# Why the current vanishes at zero energy

Two three-site chains connect the same two nodes, each node attached to its own lead. The site levels are at +2 eV in chain a and −2 eV in chain b; the nodes are at 0.5 eV. This is a model with non-interacting, phase-coherent electrons. I computed the conductance of the pair, and also $G_a$ and $G_b$, each chain alone.

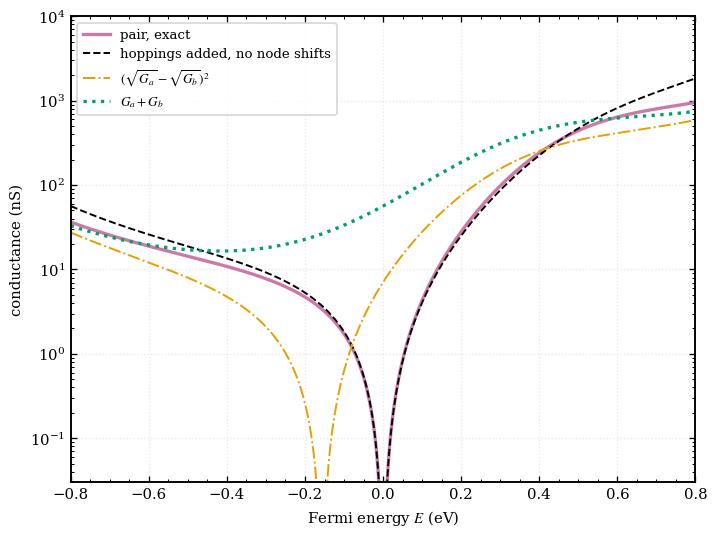

The pink curve plunges at $E=0$. The orange one, built from the separate conductances, has its own plunge, but elsewhere. It marks the energy where $G_a=G_b$. So the pair goes dark where its chains conduct unequally!

How unequally? At $E=0$ I read about 55 nS on teal and 7 nS on orange. Twice teal minus orange is $(\sqrt{G_a}+\sqrt{G_b})^2\approx103$, so the roots add to 10.15 and differ by 2.65. They are 6.40 and 3.75: about 41 and 14 nS, a ratio of 2.9.

My suspicion is that the hoppings cancel, while the node energies spoil the equality. Each chain gives an effective node-to-node hopping

$$\tau=\frac{t^2h^2}{x(x^2-2h^2)},$$

with $t=h=-0.5$ eV and $x$ the energy measured from the chain's site level. At $E=0$, $x=\mp2$ eV, so $\tau=\mp0.0089$ eV. Equal size, opposite sign: sum zero.

But each chain alone also shifts the nodes, by 0.134 eV: a down to 0.366 eV, b up to 0.634 eV. With a lead broadening of 1 eV and equal $|\tau|$, neglecting the tiny $\tau^2$ in the denominator,

$$\frac{G_a}{G_b}\approx\left(\frac{0.634^2+0.25}{0.366^2+0.25}\right)^2\approx2.9.$$

That matches the ratio from the curves.

So the zero belongs to the hoppings. The dashed curve, with node shifts left out, plunges at the same place as pink. Shifting the nodes changes how well they pass on an amplitude, but here the two paths deliver none.